\section*{Heat of transport from the back-stress of a solder bump}

\subsection*{1. Model and sign conventions}

A tin-silver solder bump of height $h$ joins a cold pad at $x=0$ to a hot pad at $x=h$. The temperature rises linearly with gradient $G=dT/dx>0$, and the mid-plane has the temperature $T_m$. Transport is described by one mobile species in an alloy of uniform composition. The atomic flux $J$ is taken relative to the lattice and counts as positive toward the hot pad. The hydrostatic stress $\sigma$ is positive in tension.

Three forces act on a mobile atom.

\begin{itemize}
\item \textbf{Stress.} Adding an atom of volume $\Omega$ to a region under tension $\sigma$ lowers its chemical potential by $\Omega\sigma$. The force is minus the gradient of the chemical potential, hence $+\Omega\,d\sigma/dx$ for constant $\Omega$. It points toward higher tension.
\item \textbf{Temperature gradient.} The force is $-(Q^*/T)\,dT/dx$. This expression defines the effective heat of transport $Q^*$, which includes the effect of a vacancy concentration in local equilibrium. A positive $Q^*$ drives atoms to the cold side. The model takes $Q^*$ as constant.
\item \textbf{Electron wind.} Electrons flow from the cold to the hot pad with a current density of magnitude $j$. For a negative effective charge number $Z^*$ the force is $+|Z^*|e\rho j$, where $\rho$ is the resistivity. It points toward the hot pad. The model takes $|Z^*|$ and $\rho$ as constant.
\end{itemize}

By the Einstein relation the mobility is $D/k_BT$, with the diffusion coefficient $D$. For a concentration $C$ of atoms the flux is

\begin{equation}
J=\frac{DC}{k_BT}\left(\Omega\frac{d\sigma}{dx}-\frac{Q^*}{T}\frac{dT}{dx}+|Z^*|e\rho j\right).
\label{flux}
\end{equation}

The unknowns are $Q^*$, $D$ at the temperature $T_m$, and $|Z^*|$. Two parameters of the model bump are assumed: an atomic volume $\Omega=$ 0.027 nm$^3$ and a resistivity $\rho=$ 150 V\,nm/A.

\subsection*{2. Two experiments and their readings}

All readings in this text were made for the exercise and are rounded as data are. The gradient is 1000 K/cm and the mid-plane temperature is 450 K throughout. Both are held at these values when a current flows.

\textbf{Series A: confined bumps without current.} The pads block the flux, and the bump is left until its stress no longer changes. The reading is $\Delta\sigma=\sigma(h)-\sigma(0)$, the total stress at the hot end minus that at the cold end. Each reading has an independent standard uncertainty $u_\sigma=$ 0.4 MPa.

\begin{center}
\begin{tabular}{cccc}
$h$ ($\mu$m) & $T_{\rm cold}$ (K) & $T_{\rm hot}$ (K) & $\Delta\sigma$ (MPa)\\
\hline
40 & 448 & 452 & 5.6\\
80 & 446 & 454 & 10.2\\
120 & 444 & 456 & 16.1\\
160 & 442 & 458 & 20.8\\
\end{tabular}
\end{center}

\textbf{Series B: bumps with free ends.} The ends can grow and shrink, and the stress gradient is taken as zero. An inert marker sits in the lattice at the mid-plane. Atoms that cross the marker plane toward the hot side form new lattice sites there, which lengthen the hot half along $x$. The reading $d$ is the change of the distance from the marker to the hot end after a time $t=$ 360000 s. Each reading has an independent standard uncertainty $u_d=$ 30 nm.

\begin{center}
\begin{tabular}{cc}
$j$ (A/cm$^2$) & $d$ (nm)\\
\hline
0 & -1010\\
500 & -640\\
1000 & -190\\
1500 & 250\\
2000 & 610\\
2500 & 1070\\
\end{tabular}
\end{center}

The scale of the gradient has a relative standard uncertainty $r_G=$ 2\%. This error is common to both series, because the same thermometers serve for both. The mid-plane temperature, the heights, the currents and the time are treated as known.

The task is to infer $Q^*$, $D$ and $|Z^*|$, to find their uncertainties, and to predict the stress in a confined bump that carries a current.

\subsection*{3. Heat of transport from series A}

Set $J=0$ and $j=0$ in Eq.~(\ref{flux}). The prefactor drops out, even though $D$ may vary along the bump:

\begin{equation}
\Omega\frac{d\sigma}{dx}=\frac{Q^*}{T}\frac{dT}{dx}.
\end{equation}

Integration from the cold to the hot end gives

\begin{equation}
\Omega\,\Delta\sigma=Q^*L,\qquad
L=\ln\frac{T_{\rm hot}}{T_{\rm cold}}
=\ln\frac{T_m+Gh/2}{T_m-Gh/2}.
\label{back}
\end{equation}

For given end temperatures the stress difference is independent of the height. In series A the gradient is the same for all bumps, so a taller bump has a larger temperature ratio and a larger $\Delta\sigma$. The readings are positive: the hot end is the more tensile one. Since $L>0$, it follows that $Q^*>0$, and thermomigration moves atoms to the cold side.

Equation~(\ref{back}) is a straight line through the origin, $\Delta\sigma=SL$, with slope $S=Q^*/\Omega$. The readings have equal uncertainties, so least squares minimises $\sum_i(\Delta\sigma_i-SL_i)^2$. Setting the derivative with respect to $S$ to zero gives

\begin{equation}
S=\frac{\sum_i L_i\,\Delta\sigma_i}{\sum_i L_i^2},\qquad Q^*=\Omega S.
\label{slope}
\end{equation}

The four readings give $S=$ 591 MPa and $Q^*=$ 99.5 meV.

The squared residuals, divided by $u_\sigma^2$ and summed, give 2.35. Four readings and one fitted parameter leave three degrees of freedom, and the sum is smaller than this number. The scatter therefore gives no reason to reject the straight line.

\subsection*{4. Diffusion coefficient and effective charge from series B}

With negligible vacancy content as a premise, $C\Omega=1$, and the hot half grows at the rate $v=\Omega J=J/C$. For $d\sigma/dx=0$, Eq.~(\ref{flux}) at the mid-plane becomes

\begin{equation}
v=\frac{d}{t}=\frac{D}{k_BT_m}\left(|Z^*|e\rho j-F_T\right),\qquad
F_T=\frac{Q^*G}{T_m}.
\label{drift}
\end{equation}

Here $F_T$ is the magnitude of the thermomigration force at the mid-plane. The rate is linear in the current density, $v=a+bj$, with

\begin{equation}
a=-\frac{DF_T}{k_BT_m},\qquad b=\frac{D|Z^*|e\rho}{k_BT_m}.
\label{ab}
\end{equation}

Series B fixes two numbers, $a$ and $b$, while $D$, $F_T$ and $|Z^*|$ are three unknowns. If $D$ is doubled and both $F_T$ and $|Z^*|$ are halved, $a$ and $b$ stay the same. Series B alone thus cannot separate the unknowns. Series A supplies $F_T$ and removes the ambiguity.

With $n=6$ readings, means $\bar j$ and $\bar v$, and $S_{jj}=\sum_i(j_i-\bar j)^2$, the least-squares line has

\begin{equation}
b=\frac{\sum_i(j_i-\bar j)v_i}{S_{jj}},\qquad a=\bar v-b\bar j.
\label{line}
\end{equation}

Expressed as displacements over the time $t$, the results are $at=$ −1030 nm and $bt=$ 0.834 nm per A/cm$^2$. The scaled squared residuals sum to 3.31, which is smaller than the four degrees of freedom.

The rate vanishes at the crossover current density

\begin{equation}
j_0=-\frac{a}{b}=\frac{F_T}{|Z^*|e\rho}.
\label{cross}
\end{equation}

At $j_0$ the two driving forces have equal magnitude, $Q^*G/T_m=|Z^*|e\rho j_0$. Below it atoms drift to the cold side, above it to the hot side. The line gives $j_0=$ 1230 A/cm$^2$.

Series A gives $F_T=$ 22.1 eV/m. Solving Eqs.~(\ref{ab}) and (\ref{cross}) for the remaining unknowns,

\begin{equation}
D=-\frac{a\,k_BT_m}{F_T},\qquad |Z^*|=\frac{F_T}{e\rho j_0},
\label{DZ}
\end{equation}

yields $D=$ 5003 nm$^2$/s and $|Z^*|=$ 12.0.

\subsection*{5. How the errors carry through}

All uncertainties below are standard uncertainties to first order in the errors.

\textbf{Slope of series A.} From Eq.~(\ref{slope}), $\partial S/\partial\Delta\sigma_i=L_i/\sum_k L_k^2$. Summing the squares of the independent contributions gives

\begin{equation}
u_S=\frac{u_\sigma}{\sqrt{\sum_iL_i^2}}.
\end{equation}

The relative value is $r_S=u_S/S=$ 1.39\%. A tall bump has a large $L_i$ and contributes most to the sum.

\textbf{Scale of the gradient.} With $y=Gh/2T_m$ the logarithm has the expansion

\begin{equation}
L=\ln\frac{1+y}{1-y}=2y+\frac{2y^3}{3}+\dots
\end{equation}

To leading order $L$ is proportional to $G$, and a relative error in $G$ enters $Q^*$ with the factor $-1$. The stress readings and the gradient scale are independent, so

\begin{equation}
\left(\frac{u_{Q^*}}{Q^*}\right)^2=r_S^2+r_G^2.
\end{equation}

This gives $u_{Q^*}=$ 2.4 meV.

The force $F_T=\Omega SG/T_m$ behaves differently. To leading order $S$ varies as $1/G$, and the product $SG$ does not change. The stress difference per height measures the force directly, without the thermometer scale. Repeating the analysis with a gradient raised by the fraction $r_G$ changes $F_T$ by the relative amount 3.1 × 10⁻⁶. The relative uncertainty of $F_T$ is therefore $r_S$ to leading order, and $r_G$ does not enter $D$ or $|Z^*|$, which depend on $G$ through $F_T$.

\textbf{Line of series B.} Each rate has the uncertainty $u_v=u_d/t$. From Eq.~(\ref{line}), $\partial b/\partial v_i=(j_i-\bar j)/S_{jj}$, while $\partial\bar v/\partial v_i=1/n$. The covariance of $\bar v$ and $b$ is proportional to $\sum_i(j_i-\bar j)=0$, so these two errors are uncorrelated. It follows that

\begin{equation}
u_b^2=\frac{u_v^2}{S_{jj}},\qquad
u_a^2=u_v^2\left(\frac1n+\frac{\bar j^2}{S_{jj}}\right).
\end{equation}

The errors of $a$ and $b$ are correlated, because $a$ contains $b$. For the crossover it is simpler to write $j_0=\bar j-\bar v/b$. Its differential is

\begin{equation}
\delta j_0=-\frac{\delta\bar v+(j_0-\bar j)\,\delta b}{b},
\end{equation}

and hence

\begin{equation}
u_{j_0}^2=\frac{u_v^2}{b^2}\left(\frac1n+\frac{(j_0-\bar j)^2}{S_{jj}}\right).
\end{equation}

For given $n$, $b$ and $S_{jj}$ this is smallest when the mean of the chosen currents equals the crossover. The data give $u_{j_0}=$ 15 A/cm$^2$.

\textbf{Diffusion coefficient and charge number.} The reading errors of the two series are independent. Equation~(\ref{DZ}) contains products and quotients, for which relative variances add:

\begin{equation}
\left(\frac{u_D}{D}\right)^2=\left(\frac{u_a}{a}\right)^2+r_S^2,\qquad
\left(\frac{u_Z}{|Z^*|}\right)^2=\left(\frac{u_{j_0}}{j_0}\right)^2+r_S^2.
\end{equation}

The results are $u_D=$ 127 nm$^2$/s and $u_Z=$ 0.22.

\textbf{Correlation.} The errors of $D$ and $|Z^*|$ are not independent, since both contain $F_T$ and $a$. Their product follows from the slope $b$ alone:

\begin{equation}
D|Z^*|=\frac{b\,k_BT_m}{e\rho}.
\end{equation}

Its relative uncertainty is $u_b/b$. The relative error of a product is the sum of the relative errors, and the variance of this sum contains twice their covariance. The correlation coefficient is thus

\begin{equation}
c=\frac{(u_b/b)^2-(u_D/D)^2-(u_Z/|Z^*|)^2}{2\,(u_D/D)(u_Z/|Z^*|)}.
\end{equation}

Its value is −0.73. The negative sign means that an overestimate of $D$ tends to go with an underestimate of $|Z^*|$. The product $D|Z^*|$ has a relative uncertainty of 1.72\%, whereas adding the two relative variances without the covariance would give 3.12\%. A calculation of electromigration drift should use the product with its own uncertainty.

\textbf{Assumed parameters.} Equations~(\ref{slope}) and (\ref{DZ}) show that $Q^*$ is proportional to $\Omega$, $D$ to $1/\Omega$, and $|Z^*|$ to $\Omega/\rho$. An atomic volume that is too large by one percent makes $Q^*$ and $|Z^*|$ too large by one percent and, to first order, $D$ too small by one percent. The stated uncertainties hold for the assumed values of $\Omega$ and $\rho$.

\subsection*{6. Prediction for a confined bump under current}

The measured slope $S$ and crossover $j_0$ can be tested together on a reading that did not enter the fits. In a confined bump under current the flux again vanishes in the steady state. Integrating Eq.~(\ref{flux}) with $J=0$ gives

\begin{equation}
\Omega\,\Delta\sigma=Q^*L-|Z^*|e\rho jh.
\end{equation}

The wind term grows with the height, unlike the thermal term at given end temperatures. Inserting $Q^*=\Omega S$ and $|Z^*|e\rho=F_T/j_0$ yields

\begin{equation}
\Delta\sigma=S\left(L-\frac{Gh}{T_m}\frac{j}{j_0}\right).
\label{pred}
\end{equation}

Neither $\Omega$ nor $\rho$ appears. The prediction rests on the measured slope and the measured crossover, and errors in the two assumed parameters do not affect it. A common error of the gradient scale also cancels to leading order, because $SL$ and $SG$ are both unchanged.

Since $S$ and $j_0$ come from different series, the uncertainty of the prediction is

\begin{equation}
u_{\rm pred}^2=\left(\Delta\sigma\,r_S\right)^2+\left(S\,\frac{Gh}{T_m}\frac{j}{j_0}\,\frac{u_{j_0}}{j_0}\right)^2.
\end{equation}

For the tallest bump of series A, with $h=$ 160 $\mu$m, and a current density of 600 A/cm$^2$, Eq.~(\ref{pred}) predicts 10.8 MPa with an uncertainty of 0.19 MPa. The reading made for this test is 10.5 MPa with the uncertainty $u_\sigma$. The two differ by 0.27 MPa, less than the combined standard uncertainty of 0.44 MPa. The reading is consistent with the model and the measured values of $S$ and $j_0$.

Measured stress differences in confined bumps are compared with Eq.~(\ref{pred}) as a function of height, without current and at 600 A/cm$^2$, for a gradient of 1000 K/cm and a mid-plane temperature of 450 K. The current lowers the stress difference in proportion to the height, and the test reading lies close to the lower curve, to which it was not fitted.

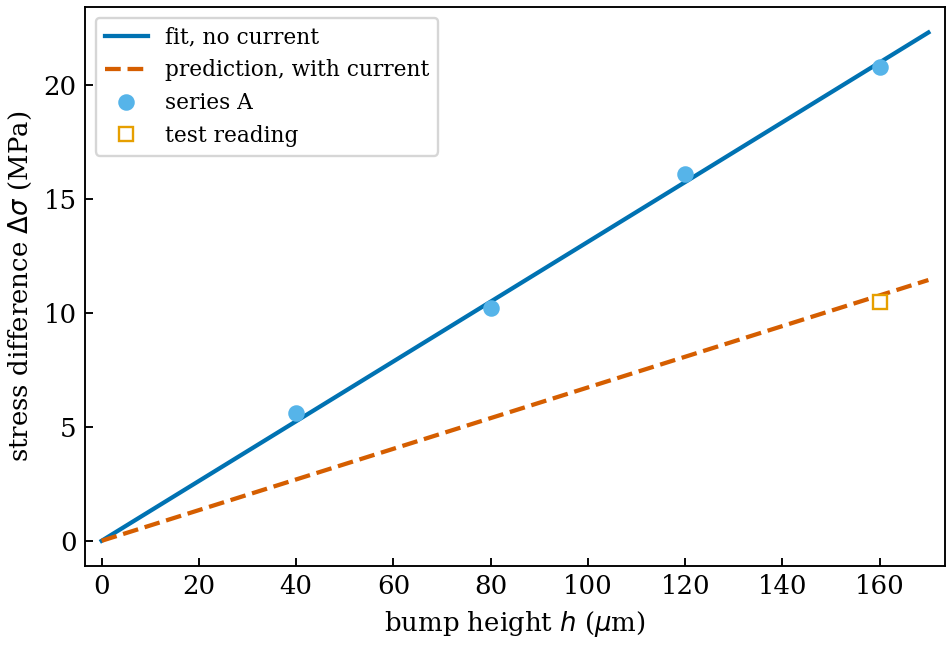

\subsection*{7. Result}

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard uncertainty\\
\hline
$Q^*$ (meV) & 99.5 & 2.4\\
$D$ at $T_m$ (nm$^2$/s) & 5003 & 127\\
$|Z^*|$ & 12.0 & 0.22\\
$j_0$ (A/cm$^2$) & 1230 & 15\\
\end{tabular}
\end{center}

These are parameters of the model bump at the stated gradient and mid-plane temperature. The value of $j_0$ holds for this gradient: by Eq.~(\ref{cross}) it is proportional to $G$ at fixed $T_m$.